## Question

A long resist line has top width $a$, foot width $b$ and height $H$, with straight sidewalls. During drying, one side feels a higher pressure than the other, with net value $p$. How far does the top edge move sideways? I would like a closed form that holds for a footed line ($b>a$) and for an undercut one ($b<a$). My case is the second: a negative-tone EUV resist that absorbs so much light that its foot comes out narrow.

## Answer

With Young's modulus $E$ and Poisson ratio $\nu$, the tip deflection is

$$
\delta=\frac{6pH^4(1-\nu^2)}{E\,(b-a)^4}\left[\,b-a-3a\ln\frac ba+3a\left(1-\frac ab\right)-\frac a2\left(1-\frac{a^2}{b^2}\right)\right],\qquad b\neq a .
$$

For $b=a$ its limit applies, which is derived in step 5.

### Premises and conventions

Let $s$ be the depth below the top, so $s=0$ at the top and $s=H$ at the foot. Let $x$ be the horizontal distance from the mid-plane, and $y$ the direction along the line. All forces and moments are per unit length along $y$.

1. The line is symmetric about its mid-plane, and its width is linear in depth:
$$w(s)=a+(b-a)\frac sH,\qquad a>0,\; b>0.$$
2. The material is homogeneous, isotropic and linearly elastic. The line is long, so the strain along $y$ is zero (plane strain).
3. The line bends as a slender beam: cross-sections stay plane, shear deformation is left out, and each section has the bending stiffness of a straight beam of the local width. Slopes are small, so the curvature is $v''(s)$, where $v(s)$ is the sideways deflection.
4. The foot is rigidly clamped: $v(H)=0$ and $v'(H)=0$. The top is free.
5. The load is a horizontal force $p$ per unit height, constant over the whole height and unchanged by the deflection. The vertical components of the pressure on the inclined sidewalls are left out, as are the weight and any force applied at the top edge.

Premise 5 uses the pressure itself as the horizontal load, whatever the taper. A sidewall inclined at angle $\theta$ to the vertical has area $ds/\cos\theta$ per height $ds$, and the horizontal part of the normal force carries a factor $\cos\theta$. The two factors cancel.

### Step 1: why an absorbing resist gives a linear undercut

This step connects premise 1 to your resist. Suppose that the dose falls with depth as $e^{-\alpha s}$, with absorption coefficient $\alpha$, and that the flank of the image falls sideways as an exponential with decay length $\ell$. On the right-hand flank, write

$$
D(x,s)=D_{\rm th}\exp\left[-\frac{x-a/2}{\ell}-\alpha s\right].
$$

In a negative-tone resist with a sharp threshold, the material with $D\ge D_{\rm th}$ remains after development. The edge lies where the exponent vanishes:

$$
x_{\rm edge}(s)=\frac a2-\ell\alpha s .
$$

The left flank is its mirror image, so the width is twice this value:

$$
w(s)=a-2\ell\alpha s,\qquad b=a-2\ell\alpha H .
$$

The profile is therefore linear, with $b<a$. It reaches the substrate as a line of finite width if $2\ell\alpha H<a$. The bending calculation below uses $a$ and $b$ and doesn't depend on how the taper arose.

### Step 2: bending moment

Consider the part of the line above depth $s$. The load on a slice at depth $t<s$ is $p\,dt$, and its lever arm about the section at $s$ is $s-t$. Hence

$$
M(s)=\int_0^s p\,(s-t)\,dt=\frac{ps^2}{2}.
$$

The width doesn't enter, because the load is set per unit height.

### Step 3: bending stiffness of a section

Let $\sigma_s$ be the stress along the height. The sideways stress $\sigma_x$ is zero in beam bending. Zero strain along $y$ requires

$$
0=\frac{\sigma_y-\nu\sigma_s}{E}\quad\Rightarrow\quad \sigma_y=\nu\sigma_s .
$$

The strain along the height is then

$$
\varepsilon_s=\frac{\sigma_s-\nu\sigma_y}{E}=\frac{1-\nu^2}{E}\,\sigma_s .
$$

Plane sections give a strain of magnitude $\kappa|x|$ for curvature $\kappa$, with tension on one side of the mid-plane and compression on the other. With $x$ counted positive on the tension side, the moment is

$$
M=\int_{-w/2}^{w/2}\frac{E}{1-\nu^2}\,\kappa x^2\,dx=\frac{E\,w^3}{12(1-\nu^2)}\,\kappa .
$$

Setting $\kappa=v''$ and inserting the moment from step 2,

$$
v''(s)=\frac{12(1-\nu^2)}{E\,w(s)^3}\,\frac{ps^2}{2}=\frac{6p(1-\nu^2)}{E}\,\frac{s^2}{w(s)^3}.
$$

The sign is positive when $v$ is counted in the direction of the load: the slope $v'$ rises from a negative value at the top to zero at the clamp, while $v$ falls to zero.

### Step 4: from curvature to tip deflection

Integrate $s\,v''$ by parts:

$$
\int_0^H s\,v''(s)\,ds=\bigl[s\,v'(s)\bigr]_0^H-\int_0^H v'(s)\,ds
=H\,v'(H)-v(H)+v(0).
$$

Both clamped terms vanish, so the integral equals the tip deflection $\delta=v(0)$:

$$
\delta=\frac{6p(1-\nu^2)}{E}\int_0^H\frac{s^3}{w(s)^3}\,ds .
$$

For $b\neq a$, use the width as the integration variable:

$$
s=\frac{H(w-a)}{b-a},\qquad ds=\frac{H\,dw}{b-a}.
$$

Three factors of $H/(b-a)$ come from $s^3$ and one from $ds$:

$$
\delta=\frac{6pH^4(1-\nu^2)}{E(b-a)^4}\int_a^b\frac{(w-a)^3}{w^3}\,dw .
$$

Expand the integrand,

$$
\frac{(w-a)^3}{w^3}=1-\frac{3a}{w}+\frac{3a^2}{w^2}-\frac{a^3}{w^3},
$$

and integrate term by term:

$$
\int_a^b dw=b-a,\qquad -3a\int_a^b\frac{dw}{w}=-3a\ln\frac ba,
$$

$$
3a^2\int_a^b\frac{dw}{w^2}=3a^2\left(\frac1a-\frac1b\right)=3a\left(1-\frac ab\right),
$$

$$
-a^3\int_a^b\frac{dw}{w^3}=-\frac{a^3}{2}\left(\frac1{a^2}-\frac1{b^2}\right)=-\frac a2\left(1-\frac{a^2}{b^2}\right).
$$

Their sum is the bracket in the stated result.

**Both signs of the taper.** No step used $b>a$. For $b<a$, the integration runs towards smaller $w$, so $dw$ is negative, and $(w-a)^3$ is negative as well. The integral is therefore positive for either taper, as is $(b-a)^4$. The same formula gives a positive deflection in both cases.

### Step 5: the straight line and the effect of taper

For $b=a$ the width is constant, and the integral over $s$ gives

$$
\delta_0=\frac{6p(1-\nu^2)}{E}\,\frac{H^4}{4a^3}=\frac{3pH^4(1-\nu^2)}{2Ea^3}.
$$

Now put $r=b/a$ and $u=s/H$. Dividing the tapered result by $\delta_0$ leaves a function of $r$ alone:

$$
\Phi(r)=\frac{\delta}{\delta_0}=4\int_0^1\frac{u^3\,du}{[1+(r-1)u]^3}
=\frac{4}{(r-1)^4}\left[r+\frac32-3\ln r-\frac3r+\frac1{2r^2}\right].
$$

The last form follows from the bracket above after division by $a$ and collection of the constants, $-1+3-\tfrac12=\tfrac32$.

Near $r=1$, the integrand can be expanded in $r-1$:

$$
\Phi(r)=4\int_0^1u^3\bigl[1-3(r-1)u+\dots\bigr]du=1-\frac{12}{5}(r-1)+\dots
$$

So the closed form joins the straight-line result continuously, although its prefactor diverges at $b=a$. To first order, a foot narrowed by a small fraction $\eta$ of the top width raises the deflection by the fraction $12\eta/5$.

At fixed $u>0$ the integrand falls as $r$ grows, so $\Phi$ decreases with $r$ over the whole range $r>0$. At fixed top width, narrowing the foot raises the deflection and widening it lowers the deflection:

| $b/a$ | $\delta/\delta_0$ |
|---|---|
| 1/2 | 5.08 |
| 3/4 | 1.98 |
| 1 | 1 |
| 3/2 | 0.373 |
| 2 | 0.182 |

For a strongly narrowed foot, the term $1/(2r^2)$ dominates the bracket as $r\to0$, while $(r-1)^4\to1$. Thus $\Phi\to2/r^2$, and within the beam model

$$
\delta\to\frac{3pH^4(1-\nu^2)}{E\,a\,b^2}\qquad(b/a\to0).
$$

The deflection then grows as $1/b^2$. For a straight line whose whole width is $b$, it grows as $1/b^3$.

### Numerical illustration: absorbing EUV resist with a narrowed foot

Take a model negative-tone line in which all inputs are assumed:

| Quantity | Assumed value |
|---|---|
| Top width $a$ | 14 nm |
| Height $H$ | 30 nm |
| Absorption coefficient $\alpha$ | 0.01 nm$^{-1}$ |
| Image decay length $\ell$ | 7 nm |
| Young's modulus $E$ | 2 GPa |
| Poisson ratio $\nu$ | 0.35 |
| Net pressure $p$ | 2 MPa |

**Foot width.** From step 1,

$$
b=a-2\ell\alpha H=9.80\ \text{nm},\qquad r=\frac ba=0.700.
$$

**Straight reference.** A line with the top width all the way down would deflect by

$$
\delta_0=\frac{3pH^4(1-\nu^2)}{2Ea^3}=0.389\ \text{nm}.
$$

**Tapered line.** The taper factor is $\Phi(r)=2.33$, so

$$
\delta=\Phi(r)\,\delta_0=0.905\ \text{nm}.
$$

**Equivalent straight width.** Since $\delta_0\propto a^{-3}$, a straight line with the same height, material and load has the same deflection if its width is

$$
w_{\rm eq}=a\,\Phi(r)^{-1/3}=10.6\ \text{nm}.
$$

This is less than the mean width $(a+b)/2=11.9$ nm. A straight-line estimate with the mean width would therefore give too small a deflection for this model line.

The plot below shows the tip deflection relative to $\delta_0$ against $b/a$, for the tapered line and for a straight line of the mean width $(a+b)/2$, with top width, height, material and load held fixed. The mean-width estimate is too low for an undercut line and too high for a footed one, and the two curves meet at $b=a$. The vertical line marks the model line at $b/a=0.700$.

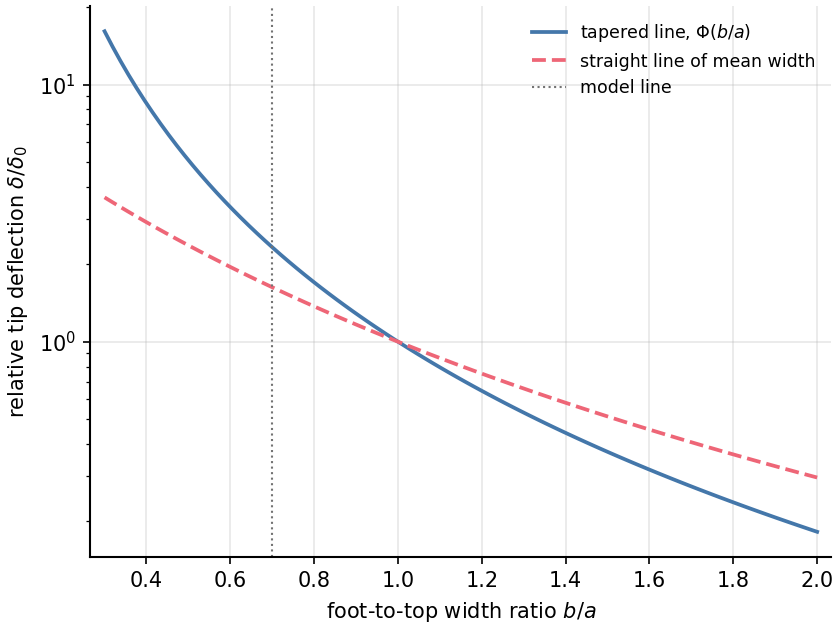

**Check of the small-slope premise.** Integrating $v''$ from the top to the clamp gives the magnitude of the tip slope:

$$
|v'(0)|=\int_0^H v''(s)\,ds=\frac{6p(1-\nu^2)H^3}{Ea^3}\int_0^1\frac{u^2\,du}{[1+(r-1)u]^3}=0.0383.
$$

Because $v''\ge0$ and $v'(H)=0$, this is the largest slope on the line. The geometrically exact curvature is $v''/(1+v'^2)^{3/2}$. For the computed profile, $v''$ exceeds it by at most the fraction

$$
\bigl(1+v'(0)^2\bigr)^{3/2}-1=0.0022.
$$

For this model line, narrowing the foot from 14 nm to 9.80 nm at unchanged top width thus raises the tip deflection from 0.389 nm to 0.905 nm.